SOLUTION KEY: Coulomb poles and the electron-electron cusp in H⁻

Conventions. d = 3 − 2ε, 0 < ε < 1/2, p = 1 + 2ε; ħ = m = e² = 1, where m is the electron mass and e² the d-dimensional Coulomb coupling. The nucleus is fixed, Z = 1. Radial integrals run over r > 0 and are continued analytically in their exponents.

1. Potential

Write 1/q² = ∫₀^∞ e^(−tq²) dt. The Gaussian Fourier transform then turns 4π/q² into

v(r) = 4π ∫₀^∞ (4πt)^(−d/2) e^(−r²/4t) dt = C r^(2ε−1), C = π^(ε−1/2) Γ(1/2−ε).

The nucleus attracts each electron with −v(r); the electrons repel with +v(r₁₂).

2. Virial theorem: one basis function

Take Ψ ∝ exp[−λ²(r₁²+r₂²)/2]. Gaussian integrals give

⟨T⟩ = dλ²/2, ⟨V_tot⟩ = −Aλ^(1−2ε), A = π^(ε−1/2)(2 − 2^(ε−1/2))/(1/2−ε).

dE/dλ = 0 gives λ^p = (1−2ε)A/d, hence 2⟨T⟩ = −(1−2ε)⟨V_tot⟩ and

⟨V_tot⟩ = 2E/(1+2ε).

At ε = 0.1: λ = 0.6180, E = −0.8020, ⟨V_tot⟩ = −1.337, and 2E/(1+2ε) = −1.337.

General statement: a bound eigenstate is stationary under the same scaling, and T and V_tot scale with the same powers, so the same relation follows.

3. Cusp: one pair function

The relative motion has reduced mass μ = 1/2. With V = v(r), k = C/p and x = k r^p, take the S state

φ = (1+x) e^(−x/2).

Differentiation shows (H−E)φ = 0 for H − E = −∇² + V + U, with the assumed model field

U = C² r^(4ε) [1/4 − (1+2/p)/(1+x)].

At ε = 0 this is a well −3/(1+r) with E = −1/4.

Since ∇²V = 0 for r > 0, φV(H−E)Vφ = −VV′(φ²)′. Integration by parts leaves no surface term, because ∫₀^∞ d(x^a e^(−x)) = aΓ(a) − Γ(a+1) = 0. Therefore

⟨(∇V)²⟩ = 2μ⟨V(H−E)V⟩, 2μ = 1.

With η = 4ε/p and ν = (3−2ε)/p:

⟨(∇V)²⟩ = K(1−2ε)² [Γ(η−1) + 2Γ(η) + Γ(η+1)]
⟨V³⟩ = K p [Γ(η) + 2Γ(η+1) + Γ(η+2)]
K = C² k^((4−4ε)/p) / [Γ(ν) + 2Γ(ν+1) + Γ(ν+2)]

Each has the pole 1/(152ε). Using Γ(η−1) = Γ(η)/(η−1) and ηΓ(η) = Γ(1+η), the difference is

D = ⟨(∇V)²⟩ − 2μ⟨V³⟩ = −K Γ(1+η) (9/2 + 16ε − 10ε²).

It is finite: D → −9/76 = −0.1184 as ε → 0.

The cancellation of the poles in D = ⟨(∇V)²⟩ − 2μ⟨V³⟩ is plotted against ε for the model pair function with μ = 1/2, with −D drawn so that all three curves fit on a logarithmic scale. Toward small ε the two expectation values rise together and merge, while −D levels off at the marked limit 9/76.

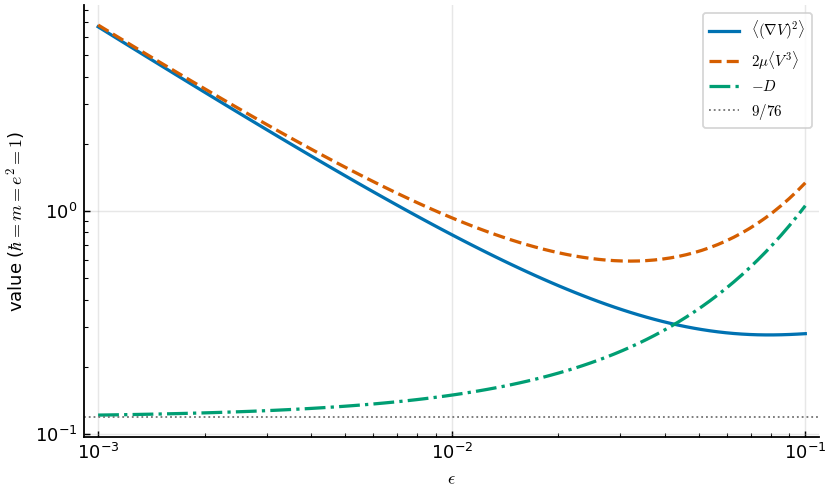

ε | ⟨(∇V)²⟩ | 2μ⟨V³⟩ | D
0.1 | 0.2810 | 1.3349 | -1.0539
0.01 | 0.7818 | 0.9307 | -0.1490
0.001 | 6.6950 | 6.8162 | -0.1212

4. Comparison with the general statement

Let V = gC r^(2ε−1), with any reduced mass μ and a remaining potential bounded at the origin. An S state then has φ² = φ₀²(1 + 2μgC r^p/p + …). Including the radial measure, the pole-producing terms are 2μg³C³φ₀² r^(4ε−1) times

(1−2ε)²/p in (∇V)²φ², and 1 in 2μV³φ².

Their difference is O(ε), while ∫₀ r^(4ε−1) dr supplies 1/(4ε). The poles cancel and a finite part remains, for repulsion (g = 1, μ = 1/2) and for nuclear attraction (g = −Z, μ = 1) alike.

The order of limits matters. In the model, setting ε = 0 in −VV′(φ²)′ − V³φ² before integrating gives −4/38. The missing −1/76 is the term −2ε · 1/(4ε) = −1/2, divided by the norm integral 38.